# Edge diffusion in a narrow gate: margin comments on the triangular profile

**The result.** Atomic hydrogen is released from a gate strip of width $W$ and spreads in a triangular profile of depth $L$, closed by a quarter circle at each edge. The density $N$ of interface traps left behind obeys

$$N^2=K\,\frac{L}{2}\,(1+y),\qquad y=\frac{\pi L}{3W},\qquad K=\frac{k_fN_0}{k_r}.\tag{1}$$

Here $N_0$ is the initial areal density of Si–H bonds, and $k_f$ and $k_r$ are the rate constants for breaking and repairing them. With $L\propto\sqrt t$ the local time exponent is

$$n\equiv\frac{d\ln N}{d\ln t}=\frac{1+2y}{4(1+y)},\tag{2}$$

which rises from $1/4$ at $y=0$ towards $1/2$ as $y\to\infty$.

**The assumption examined** is the prescribed shape of the profile. When the diffusion equation takes its place, and $L$ is fixed so that (1) is right for a wide gate, the first correction replaces $y$ by $\kappa y$, with $\kappa$ = 0.403.

### 1. At "a strip of width $W$"

The coordinate $x$ runs across the gate, and $z$ is the height above the silicon surface. The gate interface is the strip $0<x<W$ of the plane $z=0$. The strip is taken as unbounded along the channel, so the problem is two-dimensional and amounts of hydrogen are counted per unit length of strip. The symbol $L$ denotes the distance of the diffusion front, not the channel length.

The half-space $z>0$ is a uniform medium. In it, atomic hydrogen of concentration $H(x,z,t)$ diffuses with a constant coefficient $D$, without being trapped and without pairing into molecules. Outside the strip the plane $z=0$ reflects hydrogen. A constant stress begins at $t=0$, when there are neither traps nor mobile hydrogen.

The interface is described by two functions of time. One is $N(t)$, the trap density averaged over the width. The other is the hydrogen concentration $H_s(t)$ at the interface, taken to be the same at all points of the strip. The reaction law is imposed on this pair and not point by point. This premise is kept throughout, so that the change found below comes from the profile.

### 2. At the constant $K$

The reaction law is

$$\frac{dN}{dt}=k_f(N_0-N)-k_rNH_s .$$

We take $N\ll N_0$ and $dN/dt\ll k_fN_0$, and use the resulting balance of breaking and repair from $t=0$ on:

$$NH_s=K.\tag{3}$$

Each broken bond releases one atom, and no atom is lost, so

$$WN=\iint H\,dx\,dz.\tag{4}$$

Neither (3) nor (4) refers to the shape of the profile. To close them we need a relation between the hydrogen content on the right of (4) and the surface value $H_s$.

### 3. At "triangular": where the assumption enters

The assumption supplies that relation. Above the strip it sets $H=H_s(1-z/L)$ for $z<L$. Beyond each edge it sets $H=H_s(1-r/L)$ for $r<L$, where $r$ is the distance from the edge. Elsewhere $H=0$. Equation (4) becomes

$$WN=WH_s\int_0^L\Big(1-\frac zL\Big)dz+2\cdot\frac{\pi}{2}H_s\int_0^L\Big(1-\frac rL\Big)r\,dr=H_s\Big(\frac{WL}{2}+\frac{\pi L^2}{6}\Big).\tag{5}$$

The ratio of the second term to the first is $y$, which is therefore the hydrogen beside the gate divided by the hydrogen above it. Substituting $H_s=K/N$ gives (1). Since $L$ and $y$ both grow as $t^{1/2}$, the logarithmic derivative of (1) is $2n=\tfrac12+\tfrac12\,y/(1+y)$, which is (2).

Equation (5) makes two claims. It says that one length $L$ sets both the depth of the planar layer and the size of the edge regions. It also says that the content depends on the present value of $H_s$ and not on its history.

The assumed profile does not satisfy the diffusion equation. It has $\partial H/\partial x=0$ on the vertical line above each edge, so it carries no current into the quarter circles, although their content grows. To drop the assumption is to find $H$ from

$$\frac{\partial H}{\partial t}=D\nabla^2H,\tag{6}$$

with $H=H_s(t)$ on the strip and $\partial H/\partial z=0$ on the rest of the plane $z=0$.

### 4. At "$L\propto\sqrt t$": the missing constant

The size of $y$ is undefined until the constant of proportionality is fixed. We fix it by requiring (1) to agree with (6) for a wide gate, $W\to\infty$.

A tilde denotes the Laplace transform in time, with variable $s$, and $q=\sqrt{s/D}$. Equation (6) becomes $\nabla^2\tilde H=q^2\tilde H$. For the wide gate the bounded solution is $\tilde H=\tilde H_s e^{-qz}$, so $\tilde N=\tilde H_s/q$. Because $1/q$ is the transform of $\sqrt{D/\pi t}$, the convolution theorem gives

$$N(t)=\sqrt{\frac D\pi}\int_0^t\frac{H_s(t')}{\sqrt{t-t'}}\,dt'.\tag{7}$$

For a power law $H_s\propto t^{\,j/2-1/4}$ this is Euler's beta integral, and

$$N=g_j\sqrt{Dt}\,H_s(t),\qquad g_j=\frac{\Gamma(j/2+3/4)}{\Gamma(j/2+5/4)}.\tag{8}$$

We write $g=g_0=\Gamma(3/4)/\Gamma(5/4)$, which equals 1.352. The recurrence of the gamma function gives $g_1=4/(3g)$ and $g_2=3g/5$.

By (8) the product $NH_s$ varies as $t^{\,j}$, so (3) selects $j=0$. The wide-gate solution, marked by the subscript $w$, is

$$N_w^2=Kg\sqrt{Dt},\qquad H_w=\frac{K}{N_w}\propto t^{-1/4}.\tag{9}$$

Comparison with $N_w^2=KL/2$ fixes the convention used from here on:

$$L=2g\sqrt{Dt},\qquad y=\frac{2\pi g}{3}\,\xi,\qquad \xi\equiv\frac{\sqrt{Dt}}{W}.\tag{10}$$

With this choice the triangle reproduces both the exponent and the amplitude for the wide gate. It has no free constant left with which to fit the edges.

### 5. At "quarter circle": the field of one edge

Consider a gate that covers the half-line $x>0$, and write $\tilde H=\tilde H_s\,u(x,z)$. We need a bounded solution of $\nabla^2u=q^2u$ with $u=1$ on the gate and $\partial u/\partial z=0$ on the surface $x<0$.

Introduce parabolic coordinates $\sigma,\tau\ge0$ by

$$qx=\sigma^2-\tau^2,\qquad qz=2\sigma\tau .$$

The gate is the line $\tau=0$, and the reflecting surface is the line $\sigma=0$. The equation becomes $u_{\sigma\sigma}+u_{\tau\tau}=4(\sigma^2+\tau^2)\,u$, and its solution is

$$u=\tfrac12\Big[e^{-2\sigma\tau}\operatorname{erfc}(\tau-\sigma)+e^{2\sigma\tau}\operatorname{erfc}(\tau+\sigma)\Big].\tag{11}$$

To verify this, put $w=\tau-\sigma$ and $E=\operatorname{erfc}w$. Applied to $e^{-2\sigma\tau}E$, the operator $\partial_\sigma^2+\partial_\tau^2$ gives

$$4(\sigma^2+\tau^2)\,e^{-2\sigma\tau}E+2e^{-2\sigma\tau}\,(E''+2wE').$$

The last bracket vanishes for the complementary error function, so the first term of (11) solves the equation. The second term is its mirror image under $\sigma\to-\sigma$ and solves it too.

The sum is even in $\sigma$, which is the reflecting condition. At $\tau=0$ it equals 1, because $\operatorname{erfc}(-\sigma)+\operatorname{erfc}\sigma=2$. Far inside the gate it tends to the planar solution $e^{-qz}$, and far outside it tends to zero.

### 6. At the term $\pi L^2/6$: what one edge adds

On the gate $\partial/\partial z=(q/2\sigma)\,\partial/\partial\tau$ and $\sigma=\sqrt{qx}$. Differentiating (11) gives the flux into the medium:

$$-D\,\frac{\partial\tilde H}{\partial z}=Dq\tilde H_s\,[1+\varphi(qx)],\qquad \varphi(v)=\frac{e^{-v}}{\sqrt{\pi v}}-\operatorname{erfc}\sqrt v.\tag{12}$$

The 1 in the bracket is the planar flux, and $\varphi$ is the excess caused by the edge. The first term of $\varphi$ integrates to $\Gamma(1/2)/\sqrt\pi=1$. The second, after an integration by parts, integrates to $\Gamma(3/2)/\sqrt\pi=1/2$. Hence

$$\int_0^\infty\varphi(v)\,dv=\frac12 .$$

The excess current of one edge is thus $D\tilde H_s/2$. Its coefficient does not contain $s$, so in the time domain each edge passes an extra current $DH_s(t)/2$ per unit length. Adding the accumulated current of two edges to (7) gives the relation that replaces (5):

$$N(t)=\sqrt{\frac D\pi}\int_0^t\frac{H_s(t')}{\sqrt{t-t'}}\,dt'+\frac DW\int_0^tH_s(t')\,dt'.\tag{13}$$

Both terms depend on the history of $H_s$.

### 7. At the factor 2: whether the two edges may be added

Equation (13) is the hydrogen content, divided by $W$, of the trial field

$$\tilde H_s\,\big[u(x,z)+u(W-x,z)-e^{-qz}\big].$$

This field solves the diffusion equation and equals $\tilde H_s$ on the strip. Its defect is a spurious flux $Dq\tilde H_s\varphi(qx)$ through the reflecting surface at $x>W$, together with the mirror image of that flux at $x<0$.

To bound the defect, write

$$\varphi(v)=\frac1\pi\int_1^\infty e^{-pv}\,\frac{\sqrt{p-1}}{p}\,dp .$$

The two sides agree because both vanish as $v\to\infty$ and both have the derivative $-e^{-v}/(2\sqrt\pi\,v^{3/2})$. Now $qe^{-pqx}$ is the transform of the time derivative of $(\pi Dt)^{-1/2}\exp(-p^2x^2/4Dt)$, and that derivative is positive while $2Dt<p^2x^2$. The spurious flux is therefore directed into the medium as long as $2Dt<W^2$.

The difference between the trial field and the solution of (6) is fed by this flux and vanishes on the strip. By the maximum principle it is non-negative, so it loses hydrogen to the strip. Its content then lies between zero and the total amount $\Delta$ that the spurious flux has injected.

We integrate that flux over both outer surfaces and over time, using the fact that $e^{-pqW}/s$ is the transform of $\operatorname{erfc}(pW/2\sqrt{Dt})$:

$$\Delta=\frac{2D}{\pi}\int_1^\infty dp\,\frac{\sqrt{p-1}}{p^2}\int_0^tH_s(t')\operatorname{erfc}\frac{pW}{2\sqrt{D(t-t')}}\,dt'.$$

The error-function factor is largest at $p=1$, $t'=0$, and the remaining integral over $p$ equals $\pi/2$. Thus

$$\Delta\le\varepsilon\,D\int_0^tH_s\,dt',\qquad \varepsilon=\operatorname{erfc}\frac{1}{2\xi}\qquad(\xi^2<\tfrac12).\tag{14}$$

The edge term of (13) is too large by at most the fraction $\varepsilon$ of itself. As $\xi\to0$ this fraction vanishes faster than any power of $\xi$, so it changes no coefficient of an expansion in $\xi$.

### 8. At the factor $1+y$: the first correction

Equations (3) and (13) are solved by the series

$$N=N_w\,(1+a_1\xi+a_2\xi^2+\dots),\qquad H_s=H_w\,(1+c_1\xi+c_2\xi^2+\dots).$$

Equation (3) requires $c_1=-a_1$ and $c_2=a_1^2-a_2$. The term of order $j$ in $H_s$ varies as $t^{\,j/2-1/4}$. By (8), the first integral of (13) multiplies it by $g_j\sqrt{Dt}$. The second multiplies it by $4\xi\sqrt{Dt}/(2j+3)$, which raises its order by one. With $N_w=g\sqrt{Dt}\,H_w$ and $c_0=1$, equal powers of $\xi$ give

$$g\,a_j=g_jc_j+\frac{4c_{j-1}}{2j+1},\qquad j\ge1 .$$

For $j=1$ this reads $(g+g_1)\,a_1=4/3$. For $j=2$ it reads $(g+g_2)\,a_2=g_2a_1^2-\tfrac45a_1$. Hence

$$a_1=\frac{4g}{3g^2+4},\qquad a_2=\frac38\,a_1^2-\frac{a_1}{2g}.$$

Squaring the series for $N$ gives $1+2a_1\xi+(a_1^2+2a_2)\xi^2$. Expressing $\xi$ through $y$ by (10), we obtain

$$\boxed{N^2=K\,\frac L2\,\big(1+\kappa y+\mu y^2+\dots\big),\qquad \kappa=\frac{12}{\pi(3g^2+4)}}\tag{15}$$

with

$$\mu=\frac{7\kappa^2}{16}-\frac{3\kappa}{4\pi g^2}.$$

The values are $\kappa$ = 0.403 and $\mu$ = 0.0184, whereas the triangular profile has $\kappa=1$ and $\mu=0$. The correction to the bracket of (1) is $-(1-\kappa)\,y$. It is of the same order in $L/W$ as the edge effect itself, so its share of that effect does not vanish for a wide gate or a short stress.

The logarithmic derivative of (15), cut off after the terms shown, is

$$n=\frac{1+2\kappa y+3\mu y^2}{4\,(1+\kappa y+\mu y^2)}.\tag{16}$$

Setting $\mu=0$ gives the first-order form, which is (2) with $y$ replaced by $\kappa y$. The edges still raise the exponent above $1/4$, but the initial rise is $\kappa y/4$ instead of $y/4$.

### 9. At the coefficient $\kappa$: its two factors

Each of the two claims in comment 3 contributes one factor:

$$\kappa=\frac{2}{\pi g^2}\cdot\frac{2g}{g+g_1}.$$

The first factor compares edge contents at the wide-gate surface concentration. Diffusion gives $D\int_0^tH_w\,dt'=\tfrac43Dt\,H_w$. The quarter circles hold $\pi L^2H_w/6=\tfrac23\pi g^2Dt\,H_w$. The ratio is 0.348, so quarter circles whose radius is fitted to the planar layer hold too much hydrogen.

The second factor describes how the planar layer responds when the edges lower $H_s$. In (5) the layer follows at once, which amounts to putting $g$ in place of $g_1$. In (7) the layer retains hydrogen from earlier times, when the fractional lowering was smaller, and so it gives up less. This factor is 1.16 and offsets part of the first.

### 10. At the choice of $L$: whether it can absorb the correction

Let $L=\lambda\sqrt{Dt}$ with $\lambda$ free. The wide-gate amplitude requires $\lambda=2g$, which is 2.70. The first-order edge term requires $y=2a_1\xi$, that is $\lambda=6a_1/\pi=2g\kappa$, which is 1.09. With the second choice (2) has the right initial rise, but the wide-gate value of $N^2$ is too small by the factor $\kappa$. No single $\lambda$ meets both requirements.

The same conclusion can be stated without $L$. Eliminating it through $N_w^2=KL/2$ gives, to first order,

$$\frac{N^2}{N_w^2}=1+C\,\frac{N_w^2}{KW}.$$

The triangular profile has $C=2\pi/3$, or 2.09. The diffusion equation gives $C=8/(3g^2+4)$, or 0.844. Their ratio is $\kappa$, which is therefore independent of the convention for $L$.

### 11. At "narrow": a planar pMOSFET of width 50 nm

Take a model planar pMOSFET with $W$ = 50 nm and the geometry of comment 1. The diffusion coefficient is an assumed parameter, $D$ = 0.1 nm²/s, and the numbers that follow are the model's. The constant $K$ cancels from $N/N_w$ and from $n$, so no rate constants are needed. The columns marked "corrected" use (15) and (16) with $\mu=0$.

| $t$ (s) | $\xi$ | $y$ | $N/N_w$, triangular | $N/N_w$, corrected | $n$, triangular | $n$, corrected |
|---|---|---|---|---|---|---|
| 10 | 0.0200 | 0.0566 | 1.028 | 1.011 | 0.263 | 0.256 |
| 100 | 0.0632 | 0.179 | 1.086 | 1.035 | 0.288 | 0.267 |
| 1000 | 0.200 | 0.566 | 1.252 | 1.108 | 0.340 | 0.296 |

At 1000 s the diffusion length $\sqrt{Dt}$ is 10 nm and the front lies at $L$ = 27.0 nm. The triangular profile puts the trap density 25.2 % above the wide-gate value, and the corrected formula puts it 10.8 % above. The correction lowers the exponent by 0.044, out of a predicted rise of 0.090 above $1/4$.

The terms left out can be sized at this time, the latest in the table. Including $\mu y^2$ changes $N/N_w$ to 1.111 and $n$ to 0.299. Each of these changes is less than a tenth of the corresponding first correction.

When the second-order form of (15) is inserted in (13), with $H_s=K/N$, the two sides differ by 0.030 %. The condition $2Dt<W^2$ holds up to 12500 s, so (14) applies. It limits the error from adding the two edges to 0.041 % of the edge term.

Replacing $y$ by $\kappa y$ in (2) slows the rise of the exponent, as the plot of $n$ against stress time shows for $W$ = 50 nm and $D$ = 0.1 nm²/s, over times that satisfy $2Dt<W^2$. All three curves rise from the wide-gate value $1/4$, but the corrected one initially rises only $\kappa$ = 0.403 times as much as the triangular one. Keeping $\mu$ in (16) makes a visible difference only at the later times, and it remains well below the gap to the triangular curve.

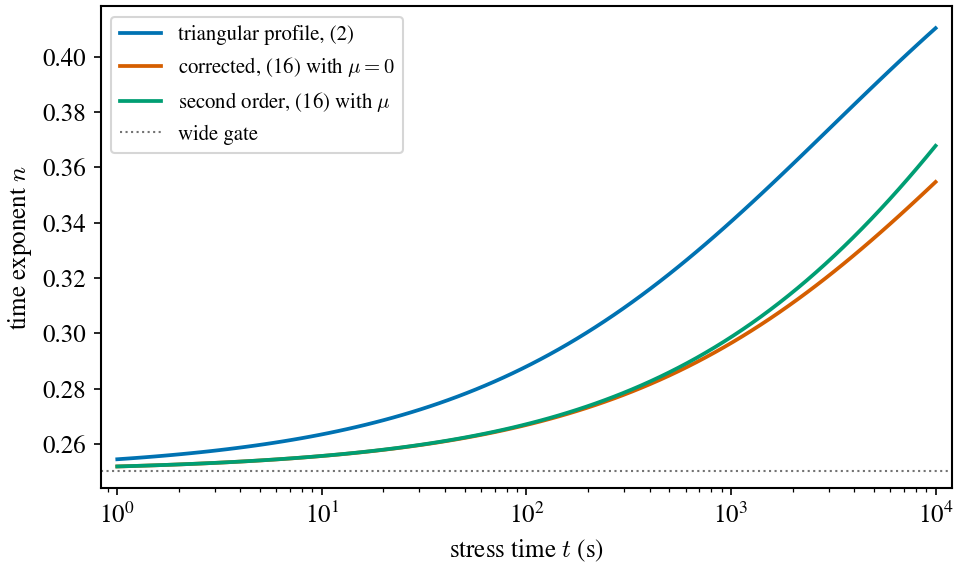

### 12. At the projected lifetime

Define failure as the moment when $N$ reaches a fixed value, and let the wide gate reach that value at the time $t_w$. Write $y_w$ for the narrow gate's $y$ at $t_w$, and $\rho=\sqrt{t_f/t_w}$, where $t_f$ is the narrow gate's failure time. Both $L$ and $y$ scale with $\rho$, so the first-order form of (15) gives $\rho\,(1+\kappa y_w\rho)=1$. The positive root yields

$$\frac{t_f}{t_w}=\frac{4}{\big(1+\sqrt{1+4\kappa y_w}\,\big)^2}.\tag{17}$$

The triangular prediction follows on setting $\kappa=1$.

For the model transistor with $t_w$ = 1000 s, the triangular profile gives $t_f$ = 508 s and the corrected formula gives 704 s. The narrow gate fails before the wide one in both calculations, but the corrected lifetime is longer by a factor of 1.39. Keeping $\mu$ adds $\mu y_w^2\rho^3$ to the left side of the equation for $\rho$ and moves the failure time to 700 s.

### 13. At "towards 1/2": the range of each statement

The limit $n\to1/2$ follows from (2) as $y\to\infty$, with the triangular profile as a premise. Equations (15) to (17) come from an expansion in $\xi=\sqrt{Dt}/W$ about zero, with the overlap of the edges bounded by (14) for $\xi^2<1/2$. They describe the start of the rise from $1/4$.

Both sets of formulas rest on an unbounded strip under a uniform half-space, a reflecting surface beside it, atomic hydrogen without loss, one surface concentration across the width, $N\ll N_0$ and the balance (3). Under these premises the edges raise the exponent, and the triangular profile with quarter circles, fitted to the wide gate, overstates the initial rise by the factor $1/\kappa$ = 2.48.